# Appendix A. The noncollinear LDA kernel: a wrong calculation of spin precession and its repair

## A.1 Model and conventions

The uniform spin response of a polarised electron gas is calculated twice below: wrongly in Section A.2, with the collinear kernel, and correctly in Section A.5.

The gas is at zero temperature on a neutralising background and models the conduction electrons of a doped semiconductor. It has one isotropic parabolic band, with an assumed effective mass of 0.2 electron masses and an assumed dielectric constant of 10. All numerical results belong to this model. Formulas are in effective atomic units, in which $\hbar$, the effective mass and the screened Coulomb coupling equal one. The unit of energy is then 54.4 meV and the unit of length 2.65 nm.

The occupied spinors give the density $n=\sum\psi^\dagger\psi$ and the spin density $\mathbf m=\sum\psi^\dagger\boldsymbol\sigma\psi$, where $\boldsymbol\sigma$ is the vector of Pauli matrices. We write $s=|\mathbf m|$, $\mathbf u=\mathbf m/s$ and $\zeta=s/n$. The Kohn–Sham Hamiltonian is

$$
h=\tfrac12p^2+v+\lambda\,\mathbf p\cdot\boldsymbol\sigma+\mathbf w\cdot\boldsymbol\sigma,\qquad \mathbf w=-\mathbf b+\mathbf w^{\rm xc},\qquad \mathbf w^{\rm xc}=\frac{\delta E_{\rm xc}}{\delta\mathbf m}. \tag{A1}
$$

Here $v$ is the scalar potential. The Zeeman field $\mathbf b$ has units of energy, acts on the spin alone and favours $\mathbf m$ parallel to itself. The isotropic spin–orbit coupling $\lambda$ is zero unless stated otherwise. We use the adiabatic local density approximation (LDA), so the spin kernel $\delta w_i^{\rm xc}(\mathbf r)/\delta m_j(\mathbf r')=f_{ij}\,\delta(\mathbf r-\mathbf r')$ is independent of frequency.

The exchange–correlation energy per volume is taken to be Dirac exchange,

$$
e(n,s)=-\frac38\left(\frac3\pi\right)^{1/3}\left[(n+s)^{4/3}+(n-s)^{4/3}\right]. \tag{A2}
$$

Define $k_F=(3\pi^2n)^{1/3}$ and $k_{\uparrow,\downarrow}=k_F(1\pm\zeta)^{1/3}$. Differentiation with respect to $n_{\uparrow,\downarrow}=(n\pm s)/2$ gives the potentials $v_{\uparrow,\downarrow}=-k_{\uparrow,\downarrow}/\pi$, and hence

$$
v_s\equiv\frac{\partial e}{\partial s}=\frac{v_\uparrow-v_\downarrow}{2}=-\frac{k_\uparrow-k_\downarrow}{2\pi},\qquad
f_{ss}\equiv\frac{\partial^2e}{\partial s^2}=-\frac\pi2\left(\frac1{k_\uparrow^2}+\frac1{k_\downarrow^2}\right). \tag{A3}
$$

The reference state has $\mathbf b=b\hat{\mathbf z}$ and $\mathbf m=s\hat{\mathbf z}$. Its two spin bands are split by

$$
\Delta=2b-2v_s. \tag{A4}
$$

For $0<\zeta<1$ the bands share a Fermi level, so $\Delta=(k_\uparrow^2-k_\downarrow^2)/2$. This fixes the field $b$ that holds a given polarisation.

For uniform $\mathbf w$ and $\lambda=0$, the commutator $i[h,\boldsymbol\sigma]=2\mathbf w\times\boldsymbol\sigma$ gives

$$
\frac{d\mathbf m}{dt}=2\,\mathbf w\times\mathbf m. \tag{A5}
$$

Apply a weak transverse field $\delta b_+=\delta b_x+i\,\delta b_y\propto e^{-i\omega t}$, and define $\delta m_+$ and $\delta w_+$ likewise. Linearising (A5) about $\mathbf w=-\tfrac12\Delta\hat{\mathbf z}$ yields $(\omega-\Delta)\,\delta m_+=2s\,\delta w_+$. If the kernel is diagonal with $f_{xx}=f_{yy}=f_T$, then $\delta w_+=-\delta b_++f_T\,\delta m_+$, and the transverse susceptibility is

$$
\chi_\perp(\omega)=\frac{\delta m_+}{\delta b_+}=\frac{2s}{\Delta+2sf_T-\omega}. \tag{A6}
$$

Its pole is the precession frequency. Both calculations use (A6), each with its own $f_T$.

## A.2 The wrong attempt

**The argument of this section is wrong.** Its equations carry the label W.

The reference state is polarised along $z$, so $s=m_z$ there. The attempt therefore takes the functional to be

$$
E_{\rm xc}^{\rm col}=\int e(n,m_z)\,d^3r. \tag{W1}
$$

Two derivatives with respect to $\mathbf m$ give the collinear kernel,

$$
f_{ij}^{\rm col}=f_{ss}\,\delta_{iz}\delta_{jz}. \tag{W2}
$$

Its transverse part vanishes. With $f_T=0$, Eq. (A6) has the pole and the static value

$$
\omega^{\rm col}=\Delta=2b+\frac{k_\uparrow-k_\downarrow}{\pi},\qquad \chi_\perp^{\rm col}(0)=\frac{2s}{\Delta}\qquad\text{(wrong)}. \tag{W3}
$$

At a density of 1.0 × 10¹⁸ cm⁻³ and a polarisation of 0.5, the attempt predicts a resonance at 12.4 meV. It concludes, wrongly, that exchange raises the precession frequency above the Zeeman splitting $2b$, which is 7.43 meV.

## A.3 The symptom

**Without spin–orbit coupling.** The kinetic energy and the Coulomb interaction commute with the total spin. The total spin therefore precesses at $2b$ whatever the strength of the interaction (Larmor's theorem), and (W3) contradicts this.

The static limit fails too. A transverse field $\delta b_x$ tilts $\mathbf b$ through the angle $\delta b_x/b$ and leaves its length unchanged to first order. In an isotropic gas $\mathbf m$ must tilt through the same angle, so $\chi_\perp(0)=s/b$. According to (W3) it tilts through a fraction $2b/\Delta$ of that angle, here 0.599, as though something held it to the $z$ axis.

**With spin–orbit coupling.** For $\lambda\neq0$ spin is no longer conserved, but $\mathbf p\cdot\boldsymbol\sigma$ is invariant under a joint rotation of space and spin. Take a uniform state with $\mathbf m=s\hat{\mathbf z}$, and rotate its orbitals, its spins and the field together through an angle $\theta$ about $y$. The kinetic, spin–orbit, Zeeman and electrostatic energies are unchanged. Yet (W1) changes the energy per volume by

$$
e(n,s\cos\theta)-e(n,s)=-\tfrac12\,s\,v_s\,\theta^2+O(\theta^4). \tag{A7}
$$

Since $v_s<0$, this is a positive energy cost. The attempt has produced a magnetic easy axis in a model with no preferred direction. The cost contains no $\lambda$ at given $n$ and $s$, and the axis is whichever one was named $z$.

**A test on the kernel itself.** A rotationally invariant local functional obeys $\mathbf w^{\rm xc}(R\mathbf m)=R\,\mathbf w^{\rm xc}(\mathbf m)$ for every rotation $R$. For an infinitesimal rotation about a vector $\mathbf a$ this becomes

$$
\sum_jf_{ij}\,(\mathbf a\times\mathbf m)_j=(\mathbf a\times\mathbf w^{\rm xc})_i. \tag{A8}
$$

With $\mathbf a=\hat{\mathbf y}$ in the reference state, the right side is $v_s\hat{\mathbf x}$, whereas (W2) makes the left side zero.

## A.4 The faulty line

The fault is in (W1). The relation $s=m_z$ holds in the reference state, but it was inserted before differentiation, and the derivatives probe neighbouring states in which it fails. To second order,

$$
|s\hat{\mathbf z}+\delta\mathbf m|=s+\delta m_z+\frac{\delta m_x^2+\delta m_y^2}{2s}+\dots \tag{A9}
$$

Replacing $|\mathbf m|$ by $m_z$ keeps the first two terms. The energy and potential of the reference state are thus correct, as are the second derivatives with respect to $n$ and $m_z$, and a check on these quantities cannot reveal the slip.

The third term of (A9), multiplied by the first derivative $v_s$, contributes $v_s(\delta m_x^2+\delta m_y^2)/(2s)$ to the energy density. This is of second order in $\delta\mathbf m$ and belongs in the kernel. Equation (W2) has lost it.

## A.5 The mended derivation

The local spin-density matrix $\tfrac12(n+\mathbf m\cdot\boldsymbol\sigma)$ has eigenvalues $(n\pm|\mathbf m|)/2$. Using these as the two spin densities gives

$$
E_{\rm xc}=\int e(n,|\mathbf m|)\,d^3r, \tag{A10}
$$

which refers to no fixed axis. Let $e$ be twice differentiable and $s>0$. The derivatives of the length and direction of $\mathbf m$ are

$$
\frac{\partial s}{\partial m_i}=u_i,\qquad \frac{\partial u_i}{\partial m_j}=\frac{\delta_{ij}-u_iu_j}{s}.
$$

The first gives $\mathbf w^{\rm xc}=v_s\mathbf u$. Differentiating both factors of this product gives the noncollinear kernel,

$$
\boxed{\,f_{ij}=f_{ss}\,u_iu_j+\frac{v_s}{s}\,(\delta_{ij}-u_iu_j)\,} \tag{A11}
$$

The remaining blocks are the density kernel $\partial^2e/\partial n^2$ and the mixed kernel $(\partial^2e/\partial n\,\partial s)\,u_i$. The first term of (A11) describes a change in the length of $\mathbf m$. The second turns the exchange–correlation field along with $\mathbf m$. For Dirac exchange, $s=(k_\uparrow^3-k_\downarrow^3)/(6\pi^2)$, so the transverse coefficient is

$$
f_\perp\equiv\frac{v_s}{s}=-\frac{3\pi}{k_\uparrow^2+k_\uparrow k_\downarrow+k_\downarrow^2}. \tag{A12}
$$

**Rotational invariance.** The vector $\mathbf a\times\mathbf m$ is perpendicular to $\mathbf u$. The kernel (A11) therefore maps it to $(v_s/s)\,\mathbf a\times\mathbf m=\mathbf a\times\mathbf w^{\rm xc}$, and (A8) is satisfied. The energy cost (A7) disappears because a rotation preserves $|\mathbf m|$.

**Precession.** With $f_T=f_\perp$, Eq. (A4) gives $\Delta+2sf_\perp=2b$. The kernel cancels the exchange part of the band splitting, and (A6) becomes

$$
\chi_\perp(\omega)=\frac{2s}{2b-\omega}. \tag{A13}
$$

The pole lies at the Larmor frequency and the static value is $s/b$, as Section A.3 requires. For a state that is polarised at $b=0$, the pole lies at zero energy.

**The zero-energy mode in general.** Let $\lambda=0$ and $\mathbf b=0$, and take any self-consistent magnetic state, uniform or not. A global spin rotation commutes with $\tfrac12p^2+v$. The Kohn–Sham system thus responds to $\delta\mathbf w=\mathbf a\times\mathbf w^{\rm xc}$ with $\delta\mathbf m=\mathbf a\times\mathbf m$ and $\delta n=0$. By (A8), the kernel returns that same $\delta\mathbf w$, and the mixed kernel adds nothing because $\mathbf u\cdot\delta\mathbf m=0$. The pair solves the response equations at $\omega=0$ with no driving field. For $\lambda\neq0$ this argument is lost, since a spin rotation alone changes $\mathbf p\cdot\boldsymbol\sigma$. Equation (A8), a property of the functional, still holds.

**Closed shells.** The two members of a Kramers pair have equal densities and opposite spin densities. A Kramers-paired closed shell therefore has $\mathbf m=0$ at every point, with or without spin–orbit coupling. For $n>0$, the function $e$ is smooth and even in $s$ near $s=0$, so $v_s=f_{ss}(n,0)\,s+O(s^3)$. The two coefficients in (A11) become equal and the undefined direction $\mathbf u$ drops out:

$$
f_{ij}\to f_{ss}(n,0)\,\delta_{ij},\qquad f_{ss}(n,0)=-\frac{\pi}{k_F^2}. \tag{A14}
$$

The collinear kernel keeps one of these three equal diagonal elements and sets the other two to zero.

## A.6 The size of the error

**Partly polarised gas.** The collinear resonance is too high by $-2v_s=(k_\uparrow-k_\downarrow)/\pi$. Using $\Delta=(k_\uparrow^2-k_\downarrow^2)/2$, we find for $b>0$

$$
\frac{\omega^{\rm col}}{2b}=\frac{\chi_\perp(0)}{\chi_\perp^{\rm col}(0)}=\left[1-\frac{2}{\pi(k_\uparrow+k_\downarrow)}\right]^{-1}. \tag{A15}
$$

The static susceptibility is thus too small by the same factor by which the frequency is too large. The left side of (A7) at $\theta=\pi/2$, divided by $n$, gives the spurious anisotropy energy per electron of the rigidly rotated state,

$$
A=\frac{3k_F}{8\pi}\left[(1+\zeta)^{4/3}+(1-\zeta)^{4/3}-2\right], \tag{A16}
$$

whose correct value is zero. At 1.0 × 10¹⁸ cm⁻³, where $k_F$ is 0.819 in effective units, the results are as follows.

| $\zeta$ | $f_\perp/f_{ss}$ | Correct resonance $2b$ (meV) | Collinear resonance $\Delta$ (meV) | Ratio (A15) | Spurious $A$ (meV) |
|---|---|---|---|---|---|
| 0.2 | 0.985 | 2.97 | 4.88 | 1.64 | 0.0949 |
| 0.5 | 0.896 | 7.43 | 12.4 | 1.67 | 0.606 |
| 0.8 | 0.658 | 11.8 | 20.7 | 1.76 | 1.63 |

The relative error survives at weak polarisation. As $\zeta\to0$, the ratio (A15) tends to $[1-1/(\pi k_F)]^{-1}$, which is 1.64.

The collinear resonance $\Delta$ is compared with the correct resonance $2b$ in the figure, as a function of $\zeta$ at a fixed density of 1.0 × 10¹⁸ cm⁻³, with $b$ adjusted to hold each polarisation. Both vanish linearly as $\zeta\to0$, but with different slopes. The distance between the curves is the uncancelled exchange splitting $(k_\uparrow-k_\downarrow)/\pi$, which grows with $\zeta$ and rises most steeply as the minority band empties.

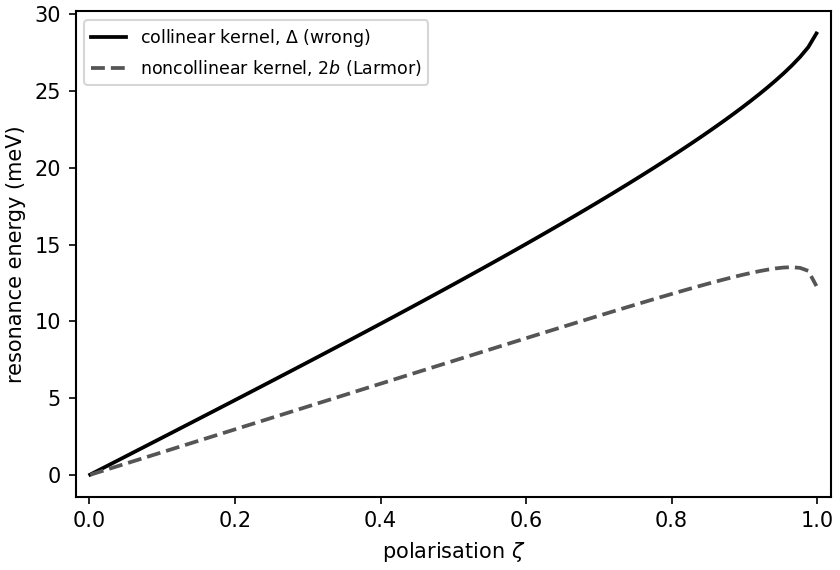

**Fully polarised gas in zero field.** With $k_\downarrow=0$ and $b=0$, the splitting is $\Delta=k_\uparrow/\pi$. The state is self-consistent if the minority band stays empty, which requires $\Delta>k_\uparrow^2/2$, or $k_\uparrow<2/\pi$. A density of 5.0 × 10¹⁶ cm⁻³ meets this condition, with $k_\uparrow$ equal to 0.380. The longitudinal coefficient $f_{ss}$ diverges here but does not enter (A6), while $f_\perp=-3\pi/k_\uparrow^2$ is finite. The noncollinear kernel puts the spin-rotation mode at zero energy. The collinear kernel gives it a false gap of 6.58 meV, the whole exchange splitting.

**Unpolarised gas with spin–orbit coupling.** For $\lambda>0$ and $b=0$, the Kramers-paired gas has bands $k^2/2\pm\lambda k$, with spin along $\pm\hat{\mathbf k}$. When both bands are occupied, their Fermi radii are $k_\pm=K\mp\lambda$. The common Fermi velocity $K>\lambda$ is fixed by the density through $K\,(K^2+3\lambda^2)=k_F^3$.

The static Kohn–Sham response is isotropic, $\delta\mathbf m=-\chi_0\,\delta\mathbf w$, and has two parts. Repopulation at the Fermi surfaces contributes the densities of states $k_\pm^2/(2\pi^2K)$, weighted by the angular average $\langle\hat k_z^2\rangle=1/3$. Transitions across the gap $2\lambda k$ in the singly occupied shell contribute with the mean squared matrix element $2/3$. First-order perturbation theory then gives

$$
\chi_0=\frac{k_+^2+k_-^2}{6\pi^2K}+\int_{k_+}^{k_-}\frac{k^2\,dk}{2\pi^2}\,\frac{2\cdot\frac23}{2\lambda k}=\frac{K}{\pi^2}+\frac{\lambda^2}{3\pi^2K}. \tag{A17}
$$

With the isotropic kernel (A14), the susceptibility is $\chi_0/(1-\pi\chi_0/k_F^2)$ in every direction. The collinear kernel gives this value along $z$ but leaves the bare $\chi_0$ along $x$ and $y$.

For an assumed coupling $\hbar\lambda$ of 20 meV nm at 1.0 × 10¹⁸ cm⁻³, the collinear ratio $\chi_{zz}/\chi_{xx}$ is 1.62, where symmetry requires 1. A weak field along the bisector of the $x$ and $z$ axes then induces a spin density that points 13.3 degrees away from the field, towards $z$. With (A14) the induced spin density is parallel to the field for every choice of axes.